Dear colleague,

Within the Debye--H\"uckel model, the pair distribution functions of a dilute salt solution determine three things: the screening length, the permittivity of the solvent and the salt concentration. I shall infer all three for a model of LiCl in methanol at $T=298.15$~K and derive how errors in the data reach each of them. I use SI units, with $1~\mathrm{mM}=1~\mathrm{mol\,m^{-3}}$.

\paragraph{The data.}
Let $g_{++}(r)$ and $g_{+-}(r)$ be the mean densities of Li$^+$ and Cl$^-$ at distance $r$ from a Li$^+$ ion, each divided by its bulk value, and define
\begin{equation}
D(r)=\tfrac12\left[g_{+-}(r)-g_{++}(r)\right].
\end{equation}
The following $N=5$ values are made for the exercise and rounded as the results of a simulation would be.

\begin{center}
\begin{tabular}{lccccc}
\hline
$r_i$ (nm) & 6 & 9 & 12 & 15 & 18 \\
$100\,D_i$ & 11.1 & 4.41 & 2.10 & 1 & 0.521 \\
\hline
\end{tabular}
\end{center}

Each $D_i$ has an independent error of zero mean and relative standard deviation $s=0.02$. The radii and the temperature are taken as free of error, and I propagate errors to first order.

\paragraph{The model.}
The solvent is a continuum of permittivity $\varepsilon=\varepsilon_0\varepsilon_r$. The salt is fully dissociated into point ions of charge $z_je$ and bulk number density $n_j$, where $e$ is the elementary charge. Fix an ion of charge $ze$ at the origin, and let the others follow Boltzmann distributions in the mean potential $\psi(r)$, which vanishes at infinity. For $r>0$, Poisson's equation becomes
\begin{equation}
\nabla^2\psi=-\frac{e}{\varepsilon}\sum_j z_jn_j\exp\left(-\frac{z_je\psi}{k_BT}\right).
\end{equation}
The last premise is that each exponential is replaced by its expansion to first order in $\psi$, at all $r>0$. The constant term drops out by electroneutrality, $\sum_j z_jn_j=0$, leaving
\begin{equation}
\frac1r\frac{d^2(r\psi)}{dr^2}=\kappa^2\psi,\qquad
\kappa^2=4\pi l_B\sum_j n_jz_j^2,\qquad
l_B=\frac{e^2}{4\pi\varepsilon k_BT}.
\label{eq:linear}
\end{equation}
Here $l_B$ is the Bjerrum length and $1/\kappa$ the Debye screening length. The solutions are combinations of $\exp(\pm\kappa r)/r$. The condition at infinity removes the growing one, and Gauss's law on a vanishingly small sphere fixes the amplitude of the other:
\begin{equation}
\psi(r)=\frac{ze}{4\pi\varepsilon r}\exp(-\kappa r).
\label{eq:psi}
\end{equation}

The surrounding ions, the ionic atmosphere, have the charge density $-\varepsilon\nabla^2\psi=-\varepsilon\kappa^2\psi$. Their charge $Q(r)$ inside radius $r$ therefore obeys
\begin{equation}
\frac{dQ}{dr}=-ze\,\kappa^2r\exp(-\kappa r),\qquad
Q(r)=-ze\left[1-(1+\kappa r)\exp(-\kappa r)\right].
\label{eq:charge}
\end{equation}
The whole atmosphere carries $Q(\infty)=-ze$ and cancels the central charge. The derivative of $r\exp(-\kappa r)$ is $(1-\kappa r)\exp(-\kappa r)$, so the magnitude of the radial charge $dQ/dr$ peaks at $r=1/\kappa$. Its mean radius is
\begin{equation}
\int_0^\infty \kappa^2r^2\exp(-\kappa r)\,dr=\frac{2}{\kappa}.
\label{eq:mean}
\end{equation}

For LiCl of molar concentration $c$, both species have the density $n=N_Ac$, and $\kappa^2=8\pi l_Bn$. Around Li$^+$ the linearised distributions are $g_{++}=1-e\psi/k_BT$ and $g_{+-}=1+e\psi/k_BT$. Equation~\eqref{eq:psi} then gives
\begin{equation}
D(r)=\frac{e\psi}{k_BT}=\frac{l_B}{r}\exp(-\kappa r).
\label{eq:D}
\end{equation}

\paragraph{The inversion.}
With the reference length $L=1$~nm, put $y_i=\ln(r_iD_i/L)$. Equation~\eqref{eq:D} becomes the straight line $y=\ln(l_B/L)-\kappa r$. Since $\delta y_i=\delta D_i/D_i$, every $y_i$ has the standard deviation $s$, and the points receive equal weights. Let a bar denote the average over the points, and let $S=\sum_i(r_i-\bar r)^2$. Minimising the sum of squared residuals gives
\begin{equation}
\kappa=-\frac1S\sum_i(r_i-\bar r)\,y_i,\qquad
\ln\frac{l_B}{L}=\bar y+\kappa\bar r.
\label{eq:fit}
\end{equation}
The table yields $\bar r=12$~nm, $S=90$~nm$^2$ and $\bar y=-1.395$, hence $\kappa=0.1631$~nm$^{-1}$ and $l_B=1.756$~nm. The definitions in Eq.~\eqref{eq:linear} now supply the remaining parameters:
\begin{equation}
\varepsilon_r=\frac{e^2}{4\pi\varepsilon_0k_BT\,l_B},\qquad
c=\frac{\kappa^2}{8\pi N_Al_B}.
\label{eq:params}
\end{equation}
With $c$ obtained in this way, the fitted atmosphere carries the charge $-e$ by construction, so its neutrality does not test the fit. The residuals do: their sum of squares divided by $s^2$ is $\chi^2=2.3$, against an expectation of $N-2=3$.

\paragraph{Random errors.}
Equation~\eqref{eq:fit} is linear in the $y_i$, so that
\begin{equation}
\operatorname{Var}\bar y=\frac{s^2}{N},\qquad
\operatorname{Var}\kappa=\frac{s^2}{S},\qquad
\operatorname{Cov}(\bar y,\kappa)=-\frac{s^2}{NS}\sum_i(r_i-\bar r)=0.
\end{equation}
I therefore express the other errors through the uncorrelated pair $\delta\bar y$ and $\delta\kappa$. Differentiating Eqs.~\eqref{eq:fit} and \eqref{eq:params} gives
\begin{equation}
\frac{\delta\varepsilon_r}{\varepsilon_r}=-\frac{\delta l_B}{l_B}=-\delta\bar y-\bar r\,\delta\kappa,\qquad
\frac{\delta c}{c}=-\delta\bar y+\left(\frac2\kappa-\bar r\right)\delta\kappa.
\end{equation}
The standard deviations $\sigma$ follow by adding the variances:
\begin{equation}
\sigma_{1/\kappa}=\frac{s}{\kappa^2\sqrt S},\qquad
\frac{\sigma_{\varepsilon_r}}{\varepsilon_r}=s\sqrt{\frac1N+\frac{\bar r^2}{S}},\qquad
\frac{\sigma_c}{c}=s\sqrt{\frac1N+\frac{(\bar r-2/\kappa)^2}{S}}.
\label{eq:errors}
\end{equation}
The inferred parameters of the model are thus
\begin{equation}
\begin{aligned}
1/\kappa&=(6.13\pm0.08)~\mathrm{nm},\\
\varepsilon_r&=31.9\pm0.9,\\
c&=(1.001\pm0.009)~\mathrm{mM}.
\end{aligned}
\end{equation}
The first line is also the radius at which the radial charge of the atmosphere peaks.

The concentration has a relative error of 0.90\%, smaller than the 2.7\% of the Bjerrum length from which it was computed. The reason is that the errors of $\kappa$ and $l_B$ are correlated, with the coefficient $\bar r/\sqrt{\bar r^2+S/N}=0.94$, and partly cancel in $\kappa^2/l_B$. If you treated them as independent, you would assign 3.7\% to $c$.

Equation~\eqref{eq:errors} also tells you where to take data. At fixed $N$ and $s$, the relative error of $c$ reaches its minimum $s/\sqrt N$ when the points are centred on $2/\kappa$, the mean radius of Eq.~\eqref{eq:mean}. Here $2/\kappa=12.3$~nm, close to $\bar r$. The screening length gains from a wide spread $S$. The permittivity, which comes from extrapolating the line to $r=0$, gains from a small ratio $\bar r^2/S$.

How would the three errors change if all five radii were moved inwards or outwards together? The figure shows the relative errors from Eq.~\eqref{eq:errors} against $\bar r$, with $s=0.02$, $S=90$~nm$^2$ and the fitted $\kappa$ held fixed. The error of the screening length stays at 1.3\% and that of the permittivity rises steadily, while that of the concentration passes through its minimum of 0.89\% at $2/\kappa$, which the present data, at $\bar r=12$~nm, almost attain.

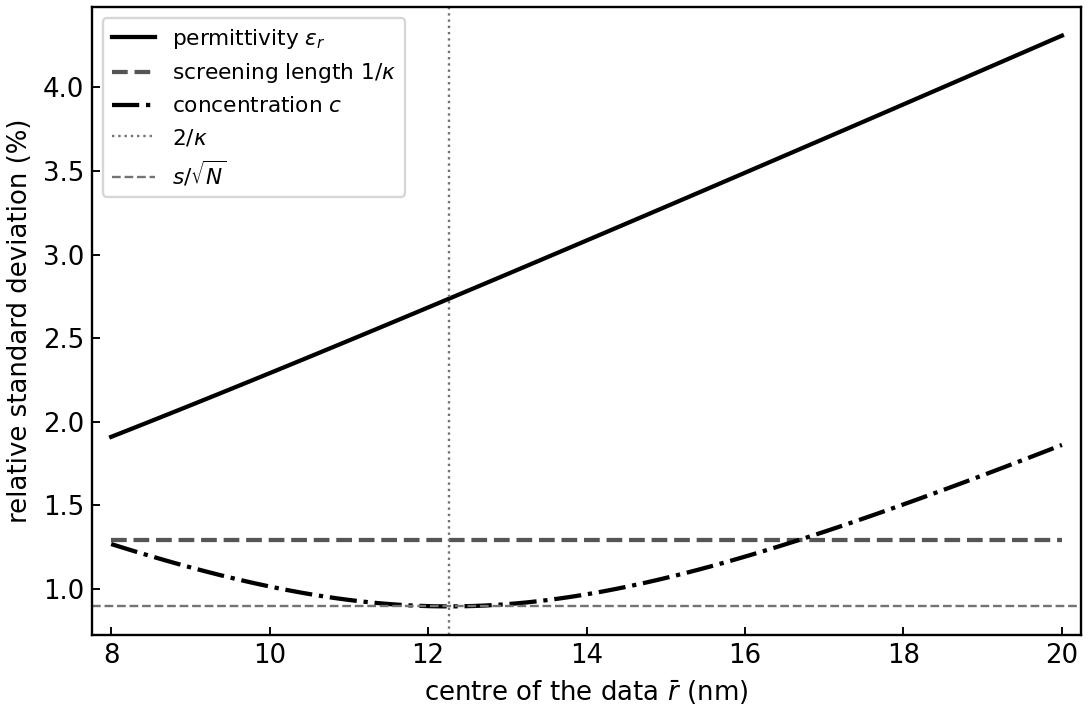

\paragraph{Systematic errors.}
Suppose first that all $D_i$ are too large by a common factor $1+b$. Every $y_i$ then shifts by $\ln(1+b)$. The slope and the residuals are unchanged, so neither $\kappa$ nor $\chi^2$ reveals the error, while $\varepsilon_r$ and $c$ are both divided by $1+b$. An assumed $b=0.05$ lowers both by 4.8\%, which for $c$ is 5.3 times its random error.

Suppose instead that a small constant $\Delta$ is added to all $D_i$. Then $\delta y_i=\Delta/D_i$, and Eq.~\eqref{eq:fit} gives
\begin{equation}
\delta\kappa=-\frac{\Delta}{S}\sum_i\frac{r_i-\bar r}{D_i}
=-\left(14.8~\mathrm{nm^{-1}}\right)\Delta.
\end{equation}
A positive baseline thus lengthens the apparent screening length. An offset of 2.7\% of the last table entry shifts $\kappa$ by one standard deviation.

\paragraph{The linearisation and the nominal values.}
By Eq.~\eqref{eq:D}, $D$ is itself the expansion parameter of the linearisation. Its fitted value is 0.11 at the innermost point and decreases outwards. It exceeds 1 inside $r=1.40$~nm, where Eq.~\eqref{eq:charge} places 2.2\% of the atmosphere's charge. Because the linear equation was imposed there too, the inferred parameters are those of the linear model.

The model solution behind the exercise has a nominal concentration of 1~mM and an assumed relative permittivity of 32.6 for the methanol continuum; neither value entered the fit. With them, Eq.~\eqref{eq:linear} gives $l_B=1.72$~nm and $1/\kappa=6.20$~nm. The inferred screening length, permittivity and concentration each lie within one standard deviation of their nominal values.

With best regards